\section*{Predistorting a fourth-order Butterworth filter}

\textbf{Problem.} A model glass-substrate band-pass filter has order $n=4$, centre frequency $f_0=3.5$~GHz and fractional bandwidth $F=10\,\%$ between its 3~dB edges. All resonators have the same assumed unloaded quality factor $Q_u=60$ at $f_0$. The filter is an LC ladder between resistive terminations, which may be unequal.
\begin{enumerate}
\item Which $Q_u$ must be exceeded to restore the exact Butterworth shape by shifting the prototype poles?
\item Where do the shifted poles lie?
\item What is the smallest flat loss of this design?
\end{enumerate}

\textbf{Solution.} Time dependence is $e^{j\omega t}$, and $\omega_0=2\pi f_0$. A series resonator has $R=\omega_0L/Q_u$ and $C=1/(\omega_0^2L)$, with $R$ and $L$ independent of frequency. Its impedance is
\begin{equation}
Z=R+j\omega L+\frac{1}{j\omega C}=F\omega_0L\,(\delta+j\Omega),
\end{equation}
\begin{equation}
\Omega=\frac1F\left(\frac{f}{f_0}-\frac{f_0}{f}\right),\qquad \delta=\frac{1}{FQ_u}.
\end{equation}
A shunt resonator with $G=\omega_0C/Q_u$ has the dual admittance $F\omega_0C(\delta+j\Omega)$. Uniform loss therefore replaces the prototype variable $s=j\Omega$ by $s+\delta$.

\textbf{1. Minimum $Q_u$.} The Butterworth polynomial is $D(s)=\prod_{k=1}^{n}(s-p_k)$, with
\begin{equation}
p_k=-\sin\theta_k+j\cos\theta_k,\qquad \theta_k=\frac{(2k-1)\pi}{2n}.
\end{equation}
For the lossy filter to give $S_{21}=K/D(s)$, the lossless prototype must have $S_{21}=K/D(s-\delta)$. Its poles are $p_k+\delta$. A lossless network between resistive terminations has $|S_{21}|\le1$ on the imaginary axis and its poles strictly in the left half-plane. The poles nearest the axis, $k=1$ and $k=n$, thus require $\delta<\sin(\pi/2n)$, or
\begin{equation}
Q_u>Q_{\min}=\frac{1}{F\sin(\pi/2n)}=26.1.
\end{equation}
The condition is also sufficient: with $K$ small enough that $|S_{21}|\le1$, Darlington synthesis realises this all-pole function as an LC ladder. In terms of resonator linewidth, the condition reads $f_0/Q_u<Ff_0\sin(\pi/2n)$, here $58.3~\text{MHz}<134~\text{MHz}$. The shape can be restored.

\textbf{2. Shifted poles.} With $\delta=0.167$, the prototype poles are $-\alpha_i\pm j\beta_i$, where
\begin{align}
\alpha_1&=\sin\tfrac{\pi}{8}-\delta=0.216, & \beta_1&=\cos\tfrac{\pi}{8}=0.924,\\
\alpha_2&=\sin\tfrac{3\pi}{8}-\delta=0.757, & \beta_2&=\cos\tfrac{3\pi}{8}=0.383.
\end{align}

\textbf{3. Flat loss.} The bound $|S_{21}|\le1$ for the lossless prototype limits $K$ to the minimum of $|D(j\Omega-\delta)|$. With $x=\Omega^2$,
\begin{equation}
K^2=\min_{x\ge0}\prod_{i=1}^{2}\left[(\alpha_i^2+\beta_i^2-x)^2+4\alpha_i^2x\right].
\end{equation}
Each factor has derivative $2(x+\alpha_i^2-\beta_i^2)$, which is positive for $x\ge1$, so the search can stop at $x=1$. The minimum lies at $x=0.683$ and gives $K=0.523$. Since $D(0)=1$, the lossy filter has $|S_{21}|=K$ at $f_0$, and the flat loss is
\begin{equation}
A=-20\log_{10}K~\text{dB}=5.62~\text{dB}.
\end{equation}

\textbf{Check.} The band edges $\Omega=\pm1$ lie at
\begin{equation}
f_{1,2}=f_0\left(\sqrt{1+F^2/4}\mp F/2\right),
\end{equation}
that is, at 3.329~GHz and 3.679~GHz. There $|D(\pm j)|^2=2$, so the total loss is 8.64~dB, which is $10\log_{10}2$~dB above the loss at $f_0$, as the Butterworth shape demands.

What does the shift of the poles do to the passband? The plot shows $|S_{21}|$ for the predistorted design without loss and with $Q_u=60$, and for an ordinary Butterworth design, $|S_{21}|=1/|D(j\Omega+\delta)|$, with the same $Q_u$. The lossless predistorted response has two peaks that touch 0 dB; loss levels them to the flat Butterworth top, whereas the ordinary design loses only 3.77 dB at $f_0$ but has a rounded passband.

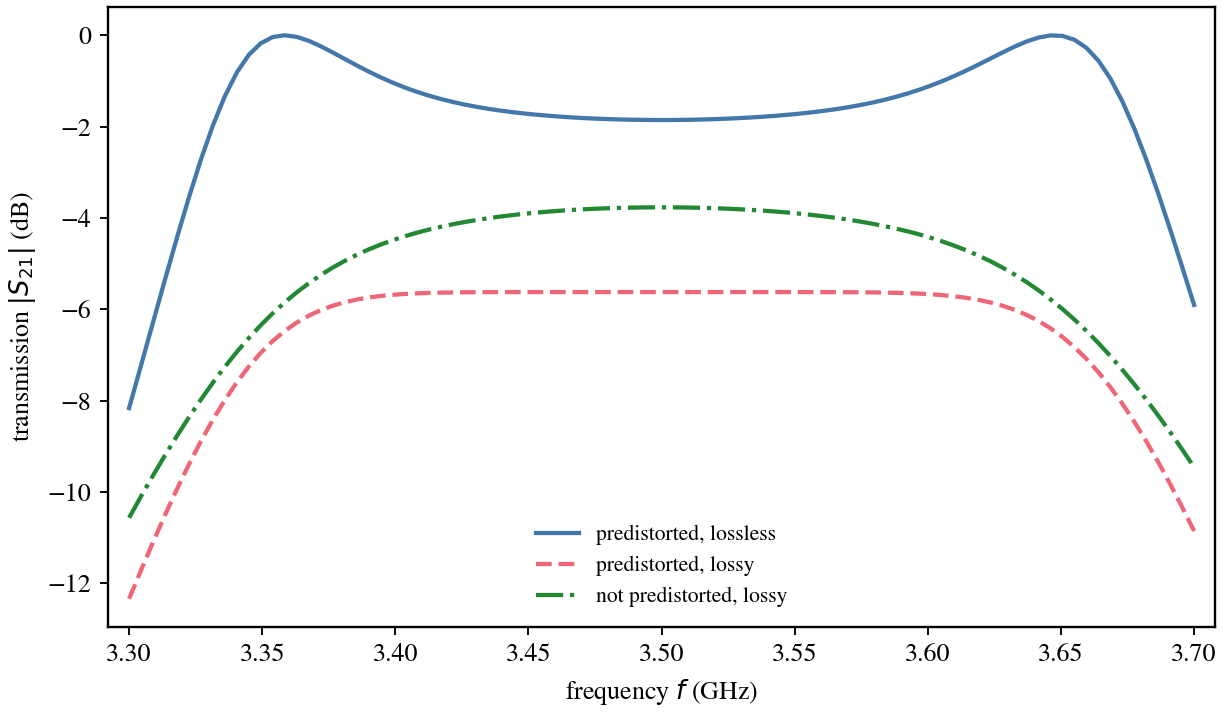

\textbf{Consequence.} As $Q_u$ falls towards $Q_{\min}$, $D(j\Omega-\delta)$ acquires a zero at $\Omega=\cos(\pi/2n)$. Then $K\to0$ and the flat loss diverges.